# Who owns the channel charge? Terminal charges of a double-gate transistor

An n-channel double-gate silicon-on-insulator transistor has an undoped body and two gates tied together at voltage $V_G(t)$. The channel runs from the source at $x=0$ to the drain at $x=L$ and has uniform width $W$. Its mobile charge per area, summed over the body thickness, is $q_i(x,t)<0$.

**Conventions.** Terminal currents $i_D$, $i_S$, $i_G$ are positive into the device. The channel current $I(x,t)$ is positive when conventional current flows from drain to source, towards smaller $x$. Hence $i_D=I(L,t)$ and $i_S=-I(0,t)$.

**Premises.** Electrons alone carry the current. There is no recombination, generation, gate leakage or overlap capacitance.

The goal is to split the channel charge into a drain part and a source part whose time derivatives complete the terminal currents.

## Problem 1: Continuity

Relate $\partial q_i/\partial t$ to $I$.

*Predict first: does a current that grows towards the drain fill or empty a slice with positive charge?*

**Solution.** Take the slice between $x$ and $x+dx$. Current $I(x+dx)$ enters from the drain side and $I(x)$ leaves on the source side. The slice holds the charge $Wq_i\,dx$, so

$$W\frac{\partial q_i}{\partial t}=\frac{\partial I}{\partial x}.$$

A current that grows towards the drain adds positive charge to the slice.

## Problem 2: A weight for each terminal

Let $w(x)$ be a smooth, time-independent weight with $w(0)=0$ and $w(L)=1$. Multiply continuity by $w$ and integrate over the channel. What does the drain current become?

*Predict first: which end of the channel survives in the boundary term?*

**Solution.** Integration by parts gives

$$\int_0^L w\,\frac{\partial I}{\partial x}\,dx=I(L,t)-\int_0^L w'(x)\,I\,dx .$$

The source end drops out because $w(0)=0$. With continuity on the left,

$$i_D=\int_0^L w'I\,dx+\frac{d}{dt}\,W\!\int_0^L w\,q_i\,dx .$$

The weight $1-w$ does the same for the source:

$$i_S=-\int_0^L w'I\,dx+\frac{d}{dt}\,W\!\int_0^L (1-w)\,q_i\,dx .$$

Both equations hold for every such $w$. Continuity by itself therefore does not select a partition. The selection has to come from the first term.

## Problem 3: The transport law selects the weight

Let $V(x,t)$ be the electron quasi-Fermi potential, with $V(0,t)=V_S$ and $V(L,t)=V_D$. Drift and diffusion together give

$$I=-\mu W q_i\frac{\partial V}{\partial x}.$$

The mobility $\mu$ is independent of field and position, and $q_i$ is a local function of $V_G-V$. Find a weight for which the first term depends on the instantaneous terminal voltages and not on the profile between the ends.

*Predict first: what must $w'$ be if the integrand is to become a total derivative?*

**Solution.** Define $G(V,V_G)$ by $\partial G/\partial V=-q_i$. Since $V_G$ does not vary along the channel, $-q_i\,\partial V/\partial x=\partial G/\partial x$, and

$$\int_0^L w'I\,dx=\mu W\int_0^L w'\,\frac{\partial G}{\partial x}\,dx .$$

A constant $w'$ leaves the end values of $G$. The conditions $w(0)=0$ and $w(L)=1$ then fix $w=x/L$, and the first term is the **transport current**

$$I_T=\frac{\mu W}{L}\int_{V_S}^{V_D}(-q_i)\,dV .$$

For comparison, $w=x^2/L^2$ gives

$$\int_0^L\frac{2x}{L^2}\frac{\partial G}{\partial x}\,dx=\frac{2}{L}\,G\big|_{x=L}-\frac{2}{L^2}\int_0^L G\,dx ,$$

which still contains the interior profile.

This proves the **Ward–Dutton charge partition**:

$$Q_D=W\int_0^L\frac{x}{L}\,q_i\,dx,\qquad Q_S=W\int_0^L\Big(1-\frac{x}{L}\Big)q_i\,dx,$$

$$i_D=I_T+\frac{dQ_D}{dt},\qquad i_S=-I_T+\frac{dQ_S}{dt}.$$

The transport current enters at the drain and leaves at the source, hence its two signs. Since the terminal currents sum to zero, $i_G=-d(Q_S+Q_D)/dt$.

So far $q_i(x,t)$ is the actual, time-dependent profile. In the **quasi-static** approximation it is replaced by the steady profile that belongs to the instantaneous voltages. $Q_D$ and $Q_S$ then become functions of $V_G$, $V_D$ and $V_S$.

## Problem 4: Charge in the undoped body

Find $q_i$ as a function of $V_G-V$ for the double-gate body. Assume that the potential $\psi$ is flat across the body thickness, that electrons follow Boltzmann statistics, and that the field along the channel can be dropped from Gauss's law.

*Predict first: the body has no dopant charge. Which charge must the two gates balance?*

**Solution.** The gates balance the electrons. With oxide permittivity $\varepsilon_{ox}$ and thickness $t_{ox}$ on each side, the two gates together have the capacitance per area $C=2\varepsilon_{ox}/t_{ox}$. With a constant work-function offset $\Phi$, the thermal voltage $\phi_t=k_BT/e$ and a positive constant $q_0$,

$$-q_i=C(V_G-\Phi-\psi),\qquad -q_i=q_0\,e^{(\psi-V)/\phi_t}.$$

Write $u=-q_i/(C\phi_t)$. The first relation gives $\psi=V_G-\Phi-\phi_tu$. Put this into the logarithm of the second:

$$V_G-V_0-V=\phi_t(u+\ln u),\qquad V_0=\Phi+\phi_t\ln\frac{C\phi_t}{q_0}.$$

At fixed $V_G$ this means $dV=-\phi_t(1+1/u)\,du$. Let $s=u+1$, with $s=a$ at the source and $s=b$ at the drain. Then $-q_i\,dV=-C\phi_t^2\,s\,ds$ and

$$I_T=\frac{\mu WC\phi_t^2}{2L}\,(a^2-b^2).$$

## Problem 5: The partition in closed form

Find the steady profile, then $Q_D$ and $Q_S$.

*Predict first: with the drain end nearly empty, does the drain own half of the charge, or less?*

**Solution.** In steady state $I$ does not depend on $x$. Integrating from the source to $x$ instead of to $L$ gives, for $a\neq b$,

$$\frac{x}{L}=\frac{a^2-s^2}{a^2-b^2},\qquad \frac{dx}{L}=-\frac{2s\,ds}{a^2-b^2}.$$

Since $-q_i=C\phi_t(s-1)$, the drain charge is $Q_D=-WLC\phi_t\,g(a,b)$ with

$$g(a,b)=\int_b^a\frac{2s(s-1)(a^2-s^2)}{(a^2-b^2)^2}\,ds .$$

The part of the integrand with $s^2$ gives $(4a^5-10a^2b^3+6b^5)/[15(a^2-b^2)^2]$, whose numerator contains the factor $(a-b)^2$. The remaining part gives $-\tfrac12$. After cancellation,

$$g(a,b)=\frac{2\,(2a^3+4a^2b+6ab^2+3b^3)}{15\,(a+b)^2}-\frac12 .$$

Exchanging the ends gives $Q_S=-WLC\phi_t\,g(b,a)$. For $a=b$ both functions equal $(a-1)/2$, an equal split.

In saturation $u$ vanishes at the drain, so $b\to1$, and the drain's share becomes

$$\frac{Q_D}{Q_S+Q_D}=\frac{8a^2+9a+3}{10\,(a+1)(2a+1)} .$$

The derivative of this share has the sign of $6a^2+4a$, which is positive. The share therefore rises from $1/3$ in weak inversion ($a\to1$) towards $2/5$ in strong inversion ($a\to\infty$). The drain owns less than half.

## Problem 6: A gate ramp on the double-gate device

Apply the result to a model device at 300 K with $W=$ 1000 nm, $L=$ 1000 nm, body thickness $t_{si}=$ 3 nm and $t_{ox}=$ 5 nm per gate. The assumed parameters are a relative oxide permittivity of 3.9, a mobility of 300 cm²/(V s) and $V_0=$ 0.4 V. At the instant considered, $V_S=0$, $V_D=$ 0.5 V and $V_G=$ 0.6 V, while $V_G$ rises at $r=$ 0.01 V/ns. Find the three terminal currents.

*Predict first: does the rising gate voltage make $i_D$ larger or smaller than $I_T$?*

**Solution.**

**End charges.** The capacitance is $C=$ 0.0138 F/m² and the thermal voltage is 25.9 mV. Solving $u+\ln u=(V_G-V_0-V)/\phi_t$ at the two ends gives $u=$ 5.95 at the source and $u=$ 9.12 × 10⁻⁶ at the drain. Hence $a=$ 6.95, and $b$ exceeds 1 by the drain value of $u$.

**Check of the flat potential.** For an electron density uniform across the body, Gauss's law gives a centre-to-surface potential difference $|q_i|t_{si}/(8\varepsilon_{si})$. With the bulk silicon dielectric constant 11.7 (compiled value, 300 K, Ioffe Institute), it is 7.69 mV at the source, less than a third of $\phi_t$.

**Transport and charges.** The formulas of Problems 4 and 5 give $I_T=$ 6554.8 nA, $Q_D=$ −5.07 × 10⁻¹⁶ C and $Q_S=$ −8.21 × 10⁻¹⁶ C. The drain's share is 0.382, between the limits $1/3$ and $2/5$.

The drain's share falls from one half at $V_D=0$ to a plateau between the two saturation limits, and the plateau lies higher for a larger gate voltage. The curves show the quasi-static share against $V_D$ for three values of $V_G$, with $V_S=0$, $V_0=$ 0.4 V and a temperature of 300 K held fixed.

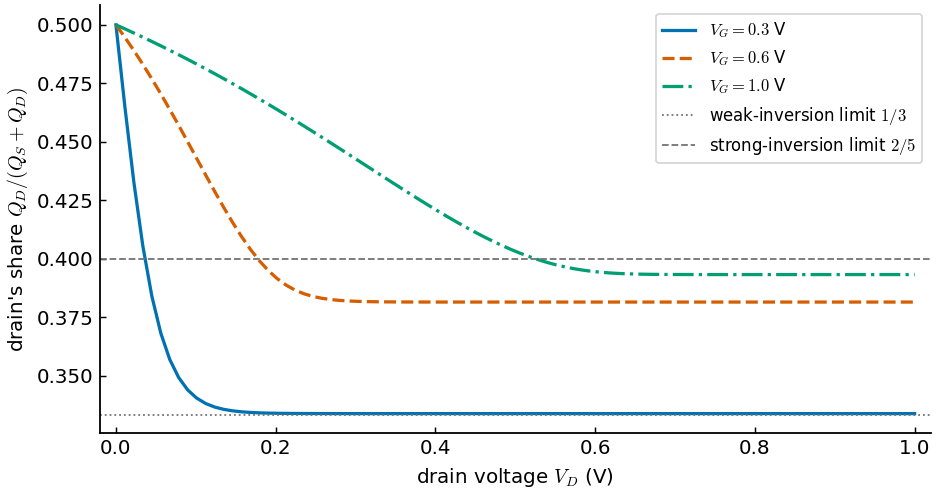

**Check of the quasi-static step.** An electron moves at the speed $I_T/(W|q_i|)$, so it crosses the channel in the time $|Q_S+Q_D|/I_T=$ 0.203 ns. During this time $V_G$ changes by 2.03 mV, less than a tenth of $\phi_t$. The steady profile is therefore used at each instant.

**Charging currents.** At fixed $V_S$ and $V_D$, Problem 4 gives $da/dV_G=(a-1)/(a\phi_t)$, and likewise for $b$. The chain rule yields

$$\frac{dQ_D}{dt}=-WLC\,r\left[\frac{a-1}{a}\frac{\partial g(a,b)}{\partial a}+\frac{b-1}{b}\frac{\partial g(a,b)}{\partial b}\right].$$

For $dQ_S/dt$, replace $g(a,b)$ by $g(b,a)$ inside the derivatives.

| Terminal | Transport part (nA) | Charging part (nA) | Terminal current (nA) |
|---|---|---|---|
| Drain | 6554.8 | -30.6 | 6524.2 |
| Source | -6554.8 | -47.0 | -6601.8 |
| Gate | 0 | 77.6 | 77.6 |

The terminal currents sum to zero, apart from rounding in the table. The rising gate voltage makes $i_D$ smaller than $I_T$, because the channel is gaining electrons and fewer of them leave through the drain than the transport current alone would carry. At the source the charging part has the same sign as the transport part, so the magnitude of $i_S$ exceeds $I_T$. Since $i_D$ is positive, there is a net outflow of electrons through the drain. The source supplies this outflow and all the electrons added to the channel.